# Constant prefactor in the temperature coefficient of near-infrared absorption

In an astronomical silicon CCD at 180 K, light of vacuum wavelength 1000 nm creates electron–hole pairs by absorbing a photon together with the absorption or emission of a phonon. The temperature coefficient of this process follows from a short formula if its prefactor is constant. This page drops that assumption for one part of the prefactor: the energy denominator of the two-step transition.

## Conventions and the result

The intensity in silicon falls as $e^{-\alpha z}$. Temperature derivatives are taken at fixed photon energy $h\nu$, and a prime means $d/dT$. The indirect gap is $E_g(T)$, and one phonon energy $E_p$, independent of temperature, serves both branches. The phonon occupation is

$$n=\frac{1}{e^{E_p/kT}-1}.$$

The energies left for the electron and hole are

$$W_a=h\nu-E_g+E_p,\qquad W_e=h\nu-E_g-E_p,$$

for phonon absorption and phonon emission. Both are taken as positive.

For parabolic bands, a filled valence band and an empty conduction band, the number of final states at given $W$ is proportional to

$$\int_0^W\sqrt{E}\,\sqrt{W-E}\;dE=\frac{\pi}{8}W^2 .$$

The phonon matrix element squared contributes $n$ for absorption and $n+1$ for emission, so

$$\alpha=A\left[nW_a^2+(n+1)W_e^2\right].$$

From $n'=n(n+1)E_p/(kT^2)$ and $W_a'=W_e'=-E_g'$, a constant $A$ gives the logarithmic derivatives of the two branches:

$$\beta_a=-\frac{2E_g'}{W_a}+\frac{(n+1)E_p}{kT^2},\qquad
\beta_e=-\frac{2E_g'}{W_e}+\frac{nE_p}{kT^2}.$$

The coefficient of the total is their average, weighted by each branch's share of the absorption:

$$\beta_0=w_a\beta_a+(1-w_a)\beta_e,\qquad
w_a=\frac{nW_a^2}{nW_a^2+(n+1)W_e^2}.$$

## Where the assumption enters

The factor $A$ contains the strength of a second-order transition. Consider the path in which the photon first lifts an electron vertically to an intermediate conduction state, and the phonon then carries it to the conduction-band minimum. Let the intermediate state lie at the direct gap $E_d$ above the valence-band top.

Measure energies from the filled valence band without the photon. The initial state, which includes the photon, has energy $h\nu$. The intermediate state, in which the photon is gone, has energy $E_d$. With optical and phonon matrix elements $V_o$ and $V_p$, second-order perturbation theory gives the effective coupling

$$M=\frac{V_pV_o}{h\nu-E_d}.$$

The transition rate is proportional to $|M|^2$, hence

$$A=\frac{C}{(E_d-h\nu)^2}.$$

Treating $A$ as constant therefore includes treating $E_d$ as constant, even though $E_g$ is allowed to move.

The model keeps this one path and evaluates its denominator at the band edges. It also holds $C$ fixed; $C$ contains the matrix elements without their phonon occupation factors, the effective masses and the refractive index.

## The correction

Let $E_d$ depend on temperature. Since $\ln A=\ln C-2\ln(E_d-h\nu)$,

$$\boxed{\;\delta\beta=\frac{d\ln A}{dT}=-\frac{2E_d'}{E_d-h\nu}\;}$$

and the corrected coefficient is $\beta=\beta_0+\delta\beta$.

Two properties follow:

- **It is the same for both branches.** The phonon enters after the intermediate state, so $E_p$ is absent from the denominator. The branch weights do not change.
- **Its sign follows the direct gap.** For $h\nu<E_d$, a direct gap that shrinks on heating brings the intermediate state closer to resonance and raises $\alpha$.

Dividing by the indirect-gap term of a branch, with $W$ standing for $W_a$ or $W_e$, gives

$$\frac{\delta\beta}{-2E_g'/W}=\frac{E_d'}{E_g'}\;\frac{W}{E_d-h\nu}.$$

For comparable slopes, the correction is thus small against the indirect-gap term when the photon energy is much closer to the phonon-assisted threshold than to the direct gap.

## Size at the CCD's operating point

The inputs are:

| Quantity | Value | Origin |
|---|---:|---|
| $E_g$ at 300 K | 1.12 eV | compiled value, Wing 2021 |
| $E_d$ | 3.35 eV | compiled value, Tiago 2004 |
| $E_p$ | 55 meV | assumed |
| $E_g'$ | −0.25 meV/K | assumed, constant |
| $E_d'$ | −0.3 meV/K | assumed, constant |

The compiled direct gap has no stated temperature; the model assigns it to 180 K. The linear law for the indirect gap gives $E_g=$ 1.150 eV at that temperature. The photon energy is 1.240 eV, which leaves

- $W_a=$ 145 meV,
- $W_e=$ 34.8 meV,
- $E_d-h\nu=$ 2.11 eV.

The occupation is $n=$ 0.0297. The correction is

$$\delta\beta=-\frac{2E_d'}{E_d-h\nu},$$

which equals 0.0284 % per kelvin. Against the constant-prefactor coefficients it compares as follows:

| Part of the absorption | Share of $\alpha$ (%) | Coefficient at constant $A$ (% per K) | $\delta\beta$ relative to it (%) |
|---|---:|---:|---:|
| Phonon absorption | 33.3 | 2.37 | 1.20 |
| Phonon emission | 66.7 | 1.49 | 1.90 |
| Total | 100 | 1.79 | 1.59 |

In this model the correction is less than 1/50 of the coefficient, in each branch and in the total.

The correction $\delta\beta$ changes little with wavelength, while $\beta_0$ falls steeply toward shorter wavelengths, so the correction gains relative weight there. Both coefficients are plotted for the total absorption at 180 K, with the gaps, their slopes and the phonon energy held fixed; the vertical line marks the operating point at 1000 nm.

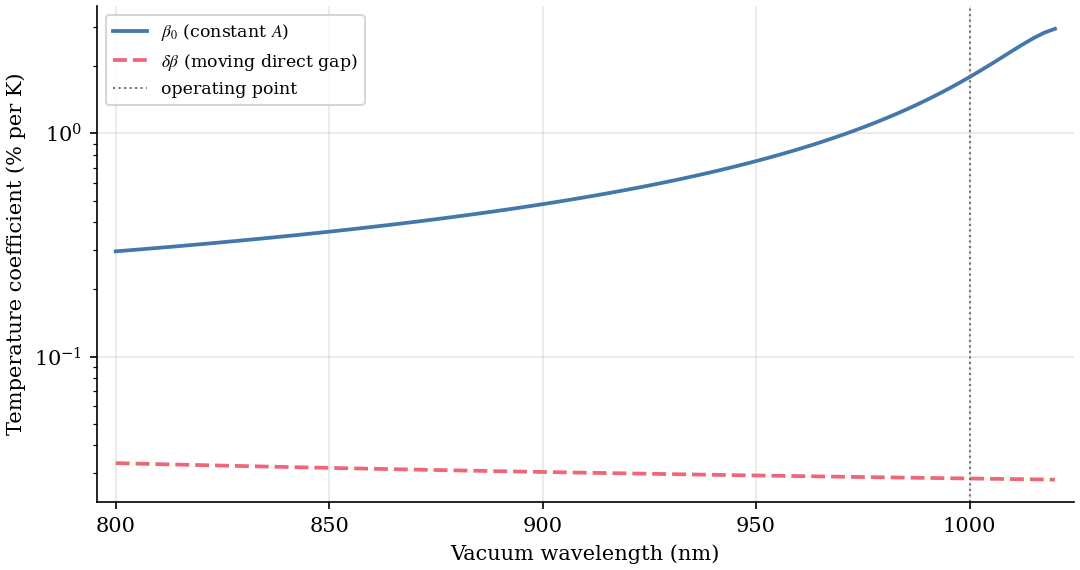

The slope $E_d'$ is assumed, so it is useful to ask how large it would have to be to matter. Setting $\delta\beta=\beta_0/10$ gives

$$|E_d'|=\frac{\beta_0\,(E_d-h\nu)}{20},$$

or 1.88 meV/K. That is 6.28 times the magnitude assumed here.

## What it means for a temperature drift

Let the sensor warm by $\Delta T=$ 10 K from 180 K. With constant $A$, the full expression for $\alpha$ grows by a factor of 1.189. The moving direct gap multiplies this by

$$\frac{A(T+\Delta T)}{A(T)}=\left[\frac{E_d-h\nu}{E_d-h\nu+E_d'\,\Delta T}\right]^2,$$

with $E_d$ taken at the starting temperature. This factor exceeds 1 by 0.285 %.

The effect on generated charge is smaller still. For a single pass through a layer of fixed thickness $d$, with constant transmission into the silicon and one pair per absorbed photon, the charge is proportional to $1-e^{-y}$, where $y=\alpha d$. Its logarithmic sensitivity to $\alpha$ is

$$S=\frac{d\ln(1-e^{-y})}{d\ln y}=\frac{y}{e^y-1}.$$

Because $e^y>1+y$ for $y>0$, $S$ is below 1. The correction to the temperature coefficient of the charge is $S\,\delta\beta$, so $\delta\beta$ is an upper bound for it at any layer thickness.